# Apparent anode efficiency above 100 percent from cuprous dissolution

## Definition and premises

An anode that passes a charge $Q$ loses a copper mass $\Delta m$. Its apparent efficiency compares this loss with the two-electron Faraday value:

$$\eta=\frac{\Delta m}{\Delta m_F},\qquad \Delta m_F=\frac{m_{\rm Cu}Q}{2e},$$

where $m_{\rm Cu}$ is the atomic mass and $e$ the elementary charge. We take three premises:

- Copper oxidation carries all the current.
- No copper is lost by chemical etching or as particles.
- Dissolved copper neither returns to the anode nor exchanges charge with it.

The mass counts copper alone, and surface-bound Cu(I) still belongs to the anode.

## One site with two states

A surface site is either bare or holds one Cu(I) intermediate. Three irreversible steps have fixed rate constants:

| Step | Rate constant | Electrons released |
|---|---|---|
| Cu → bound Cu(I) | $k_1$ | 1 |
| bound Cu(I) → dissolved Cu(II) | $k_2$ | 1 |
| bound Cu(I) → dissolved Cu(I) | $k_3$ | 0 |

Either exit exposes a fresh bare site. With $k=k_2+k_3$, the fraction leaving as Cu(I) is $x=k_3/k$.

The occupation probability $\theta$ obeys

$$\dot\theta=k_1(1-\theta)-k\theta .$$

For an initially bare site, with $\lambda=k_1+k$,

$$\theta(t)=\frac{k_1}{\lambda}\left[1-\exp(-\lambda t)\right].$$

The mean number of atoms dissolved per site is

$$N=\int_0^t k\theta\,dt'=\frac{k_1k}{\lambda}\left[t-\frac{1-\exp(-\lambda t)}{\lambda}\right].$$

Electrons are released at the rate $k_1(1-\theta)+k_2\theta$. The rate equation turns this into $\dot\theta+(2-x)k\theta$, so the mean electron count is

$$n=(2-x)N+\theta .$$

Per site, $\Delta m=m_{\rm Cu}N$ and $Q=en$. Therefore

$$\eta(t)=\frac{2N}{n}=\frac{2}{2-x}\left(1-\frac{\theta}{n}\right).$$

The term $\theta/n$ is the share of the charge stored in the intermediate. Since $\theta$ is bounded while $n$ grows without limit, $\eta$ tends to $2/(2-x)$.

## The general statement

Consider any mechanism that meets the three premises and ends with the surface inventory it started with. If $N_{\rm tot}$ atoms dissolve, a fraction $x$ as Cu(I) and the rest as Cu(II), charge conservation gives

$$Q=e\,[x+2(1-x)]\,N_{\rm tot}.$$

With $\Delta m=m_{\rm Cu}N_{\rm tot}$,

$$\boxed{\eta=\frac{2}{2-x}},\qquad \eta-1=\frac{x}{2-x}.$$

The site model reproduces this exactly in steady state, where $\theta$ no longer changes. The efficiency exceeds unity for any $x>0$ because each cuprous ion removes a whole atom for one electron. Conversely, weighing and charge integration give $x=2(1-1/\eta)$.

## A phosphorised anode in a damascene bath

Take $x=0.01$, an anode area of 700 cm², a plating time of 3600 s and $m_{\rm Cu}=63.546$ amu. Phosphorus enters the model through the rate constants alone. Assume $k_1=100$ s⁻¹, $k=100$ s⁻¹ and a site density of 10¹⁵ cm⁻². The model gives:

| Quantity | Value |
|---|---|
| Mean current | 11.2 A |
| Copper lost, $\Delta m$ | 13.296 g |
| Faraday value, $\Delta m_F$ | 13.229 g |
| Excess loss | 66.5 mg |
| Stored share, $\theta/n$ | 1.4 × 10⁻⁶ |
| Site-model efficiency | 100.5024 % |

The general formula gives 100.5025 %, independent of the assumed parameters. If the cathode uses the same charge entirely to deposit copper from Cu(II), it removes $\Delta m_F$ from the bath. The anode adds $\Delta m$. Provided the bath is closed and no copper precipitates from it as metal or as a compound, its dissolved copper inventory then rises by the excess $\Delta m-\Delta m_F$, 66.5 mg in this run.

The apparent efficiency $\eta(t)$ of an initially bare anode is plotted against plating time for $x=0.01$, $x=1/2$ and $x=1$, with $k_1=100$ s⁻¹ and $k=100$ s⁻¹ held fixed. At times shorter than $1/\lambda=5$ ms, most of the charge is stored in bound Cu(I), and $\eta$ lies well below the Faraday value. As the stored share fades, each curve levels off at $2/(2-x)$, which is just above that value for the phosphorised anode and twice it for purely cuprous dissolution.

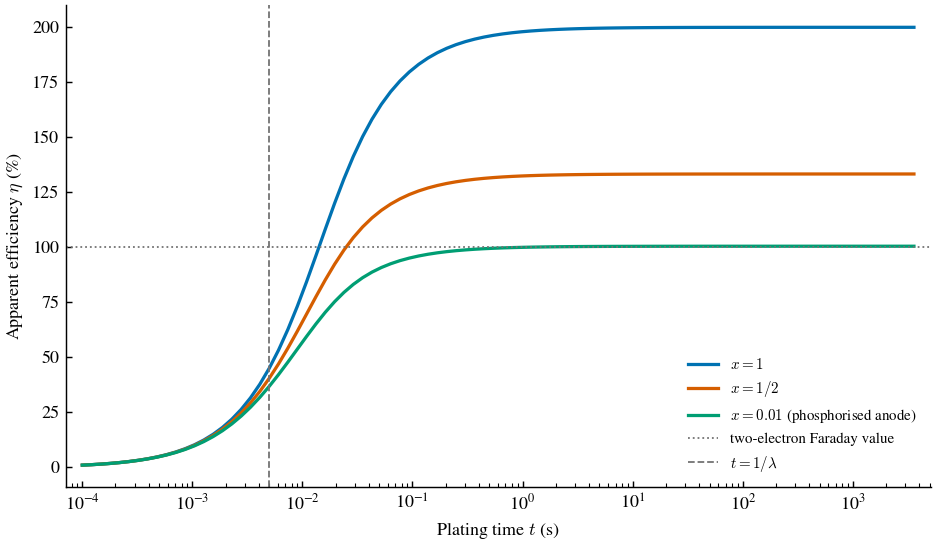

